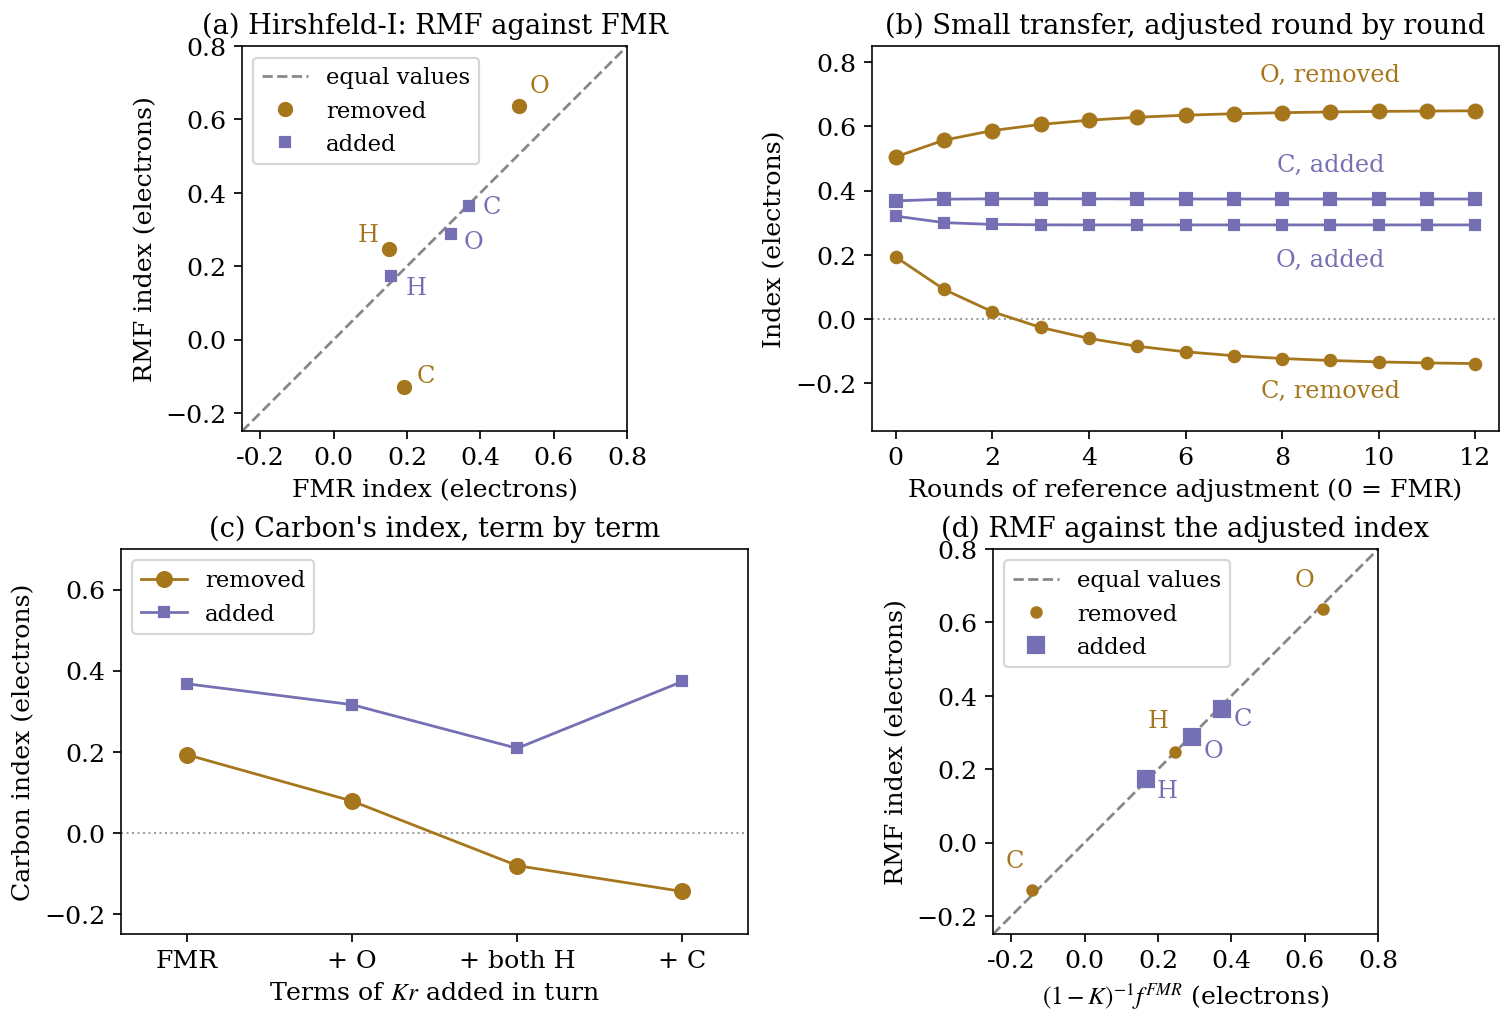

**Exercise.** Formaldehyde's Hartree–Fock density is divided into Hirshfeld-I atoms, whose reference atoms follow their populations. FMR indices keep the neutral molecule's weights; RMF indices repartition each species. Positive means population lost on removal or gained on addition. The added electron is confined only by the compact basis.

For a small transfer, the adjusted indices obey $r=f^{FMR}+Kr$, where $K$ describes the feedback through the references.

1. In (a), which atom's population moves against the transfer after repartitioning?
2. In (b), how many rounds does this reversal take?
3. In (c), the last step is $K_{CC}r_C$, and $r_C$ is the endpoint. Find $K_{CC}$ from both curves. How does this step act on the neighbours' effect?
4. In (d), does the reversal survive a whole-electron transfer?

**Solution.**

1. Carbon, on removal: its olive point has a positive FMR but a negative RMF index, so carbon gains population.
2. Three. One round only weakens the positive index; the feedback must build up.
3. Removal gives $-0.06/(-0.14)\approx0.4$; addition gives $0.16/0.37\approx0.4$. The coupling is the same, but its contribution takes the sign of $r_C$. It reinforces the neighbours' downward push on removal and cancels it on addition. A tiny net shift can hide strong feedback.
4. Yes. Carbon's olive point stays below zero, close to the diagonal.